# Thermal runaway at the band edge of a solidly mounted AlN filter

A filter carries a fixed incident power $P$ at a fixed carrier frequency $f$. It absorbs the fraction $D$ of that power, and the heat leaves through the acoustic mirror. How does the power at which the temperature runs away respond when one parameter is changed?

## The stability condition

Let $\theta$ be the temperature rise above the mount, $R_{th}$ the thermal resistance to the mount and $C$ the heat capacity. The temperature coefficient of frequency, $\alpha$ (TCF), is constant. Heating shifts the whole absorption curve by $f_0\alpha\theta$, where $f_0$ is the reference frequency, so the carrier samples the cold curve $D$ at $x=f-f_0\alpha\theta$. For changes slow enough that the absorption follows the temperature,

$$C\frac{d\theta}{dt}=P\,D(f-f_0\alpha\theta)-\frac{\theta}{R_{th}}.$$

A small deviation $\delta$ from a steady state obeys

$$C\frac{d\delta}{dt}=-\frac{1-G}{R_{th}}\,\delta,\qquad G=-R_{th}Pf_0\alpha\,D'(x).$$

It decays exponentially if and only if $G<1$, with the slope $D'$ taken at the heated point $x$. For negative $\alpha$, heating moves the curve down in frequency. The feedback is then positive where $D$ rises with frequency.

## From condition to threshold power

Model the rising edge by $D(x)=D_0e^{(x-f)/w}$, with $\alpha<0$. Then $D'=D/w$, and the steady-state balance $\theta=R_{th}PD$ gives

$$G=\frac{\theta}{\theta_c},\qquad \theta_c=\frac{w}{f_0|\alpha|}.$$

With $y=\theta/\theta_c$, the balance reads

$$ye^{-y}=\frac{R_{th}PD_0}{\theta_c}.$$

The left side has its maximum $1/e$ at $y=1$, where $G=1$. The threshold is therefore

$$P_c=\frac{\theta_c}{e\,R_{th}D_0}.$$

Above $P_c$, heating exceeds heat removal at every temperature on the exponential edge, and the temperature climbs until the carrier leaves that edge. Using the cold slope $D'(f)$ instead would give $\theta_c/(R_{th}D_0)$, which is too high by the factor $e$.

## The reference filter

The reference frequency is 2.5 GHz and the incident power 1 W. The assumed edge parameters are:

- $\alpha$ = -2.5 × 10⁻⁵ per kelvin
- $w$ = 4 MHz
- $D_0$ = 0.1
- an exponential edge reaching from 2 MHz below the carrier to 8 MHz above it

Heat flows vertically through a square mirror with sides of 100 µm. The mirror has three pairs of layers, each pair consisting of 1100 nm of AlN and 600 nm of a model dielectric. The dielectric has an assumed conductivity of 1.2 W/(m K). For AlN, the model uses the bulk value 285 W/(m K) at 300 K (compiled value, Ioffe Institute). Both conductivities are held constant, and interface resistances are set to zero. The substrate adds an assumed 40 K/W.

These inputs give $R_{th}$ = 191 K/W, $\theta_c$ = 64 K and $P_c$ = 1.23 W. At the incident power, the stable state has a rise of 31.1 K and $G$ = 0.485.

## The question

Each change below is made alone, with all other parameters held fixed, including the cold absorption curve. Does $P_c$ rise or fall, and by how much?

1. One mirror pair is removed.
2. The AlN conductivity is halved.
3. The magnitude of the TCF is halved.
4. The carrier is moved 2 MHz down, away from the edge.
5. The mount is warmed by 20 K.

## Prediction by reasoning

1. **Up.** Heat leaves more easily. The substrate resistance remains, so the gain is smaller than the factor 3/2 that the mirror alone would give.
2. **Down, by less than one percent.** The AlN layers contribute less than one percent of $R_{th}$.
3. **Up, by a factor of 2.** Each kelvin shifts the curve half as far, so $\theta_c$ doubles.
4. **Up.** The cold absorption falls by the factor $e^{-s/w}$, where $s$ is the carrier shift. The critical rise $\theta_c$ stays the same.
5. **Down.** The warmer mount shifts the curve toward the carrier before any power is applied. The absorption at $\theta=0$ grows by $e^{\Delta T/\theta_c}$, where $\Delta T$ is the mount warming.

## Prediction by calculation

The threshold formula gives:

| Change | Critical rise above mount (K) | $P_c$ (W) | Factor |
|---|---|---|---|
| Reference | 64 | 1.23 | 1 |
| One pair removed | 64 | 1.67 | 1.36 |
| AlN conductivity halved | 64 | 1.22 | 0.994 |
| TCF magnitude halved | 128 | 2.46 | 2 |
| Carrier moved down | 64 | 2.03 | 1.65 |
| Mount warmed | 64 | 0.901 | 0.732 |

At 1 W, the first four changes leave the model filter below its threshold. Warming the mount puts the threshold below the incident power, so the filter loses its steady state on the exponential edge and runs away. A stable state on the exponential edge at this mount temperature requires $R_{th}$ below 172 K/W if nothing else is changed.

The steady-state balance $\theta=R_{th}PD$, solved for $P$, is plotted against the rise above the mount for the reference filter and three of the changes, with $\alpha$ = -2.5 × 10⁻⁵ per kelvin, $w$ = 4 MHz and $D_0$ = 0.1 held fixed. Each curve peaks at its threshold $P_c$, and all four peaks lie at the same rise $\theta_c$ = 64 K. The curve for the warmed mount stays below the line at 1 W, so no steady state remains there, while the other three cross the line on their rising, stable side.

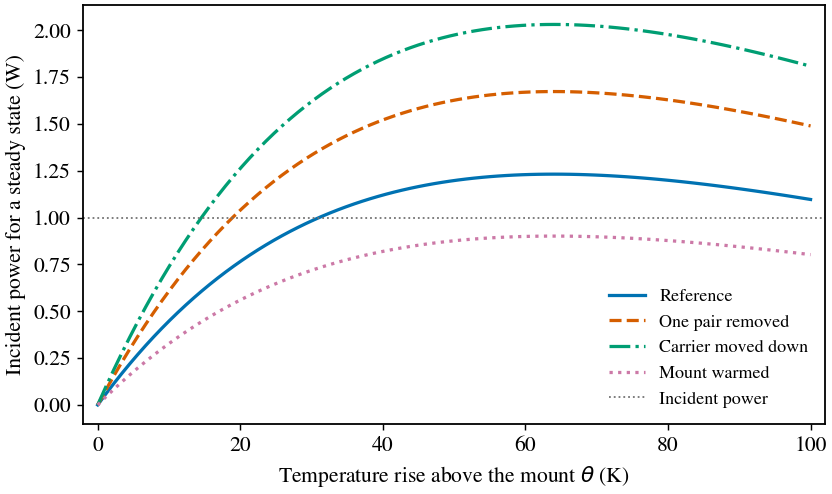

